# Mean excitation energy of a trial function

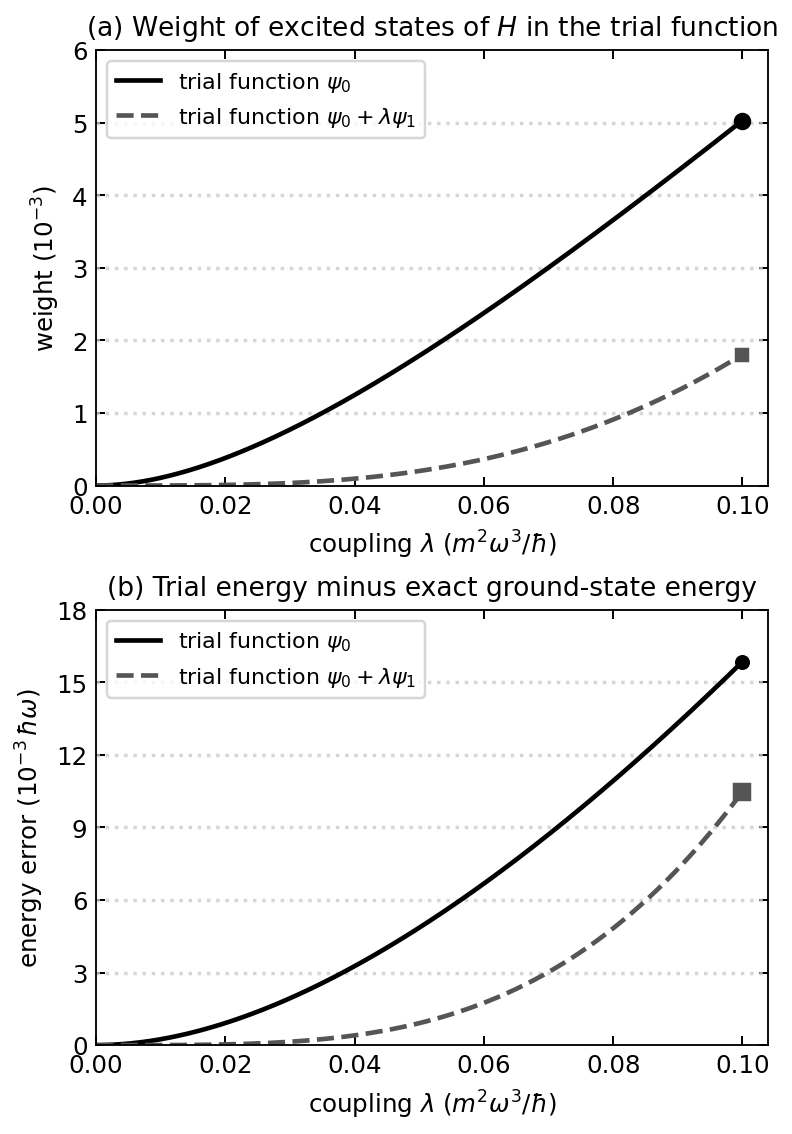

The energy error of a normalized trial function, divided by its excited-state weight, gives the mean excitation energy of its admixture. If $w_k$ is the weight of the exact eigenstate $k$, with energy $E_k$, then

$$\bar\Delta=\frac{\sum_{k>0}w_k(E_k-E_0)}{\sum_{k>0}w_k}.$$

The numerator is plotted in panel (b), the denominator in panel (a).

The example is the quartic oscillator, $H=p^2/2m+m\omega^2x^2/2+\lambda x^4$, with its exact states obtained by numerical diagonalization. The trial functions are the harmonic ground state $\psi_0$ and its first-order improvement $\psi_0+\lambda\psi_1$.

At $\lambda=0.10$, the black circles give $\bar\Delta\approx16/5.0=3.2\,\hbar\omega$ for $\psi_0$. The same division for the grey squares gives nearly twice as much. The improved function thus contains less admixture, but of higher mean energy, so its energy error falls by a smaller factor than its weight.

The structure of the perturbation series is consistent with this. The term $x^4$ links harmonic levels at most four steps apart, so $\psi_1$ reaches only level 4, counted from zero. The leading omitted term, of order $\lambda^2$, reaches level 8.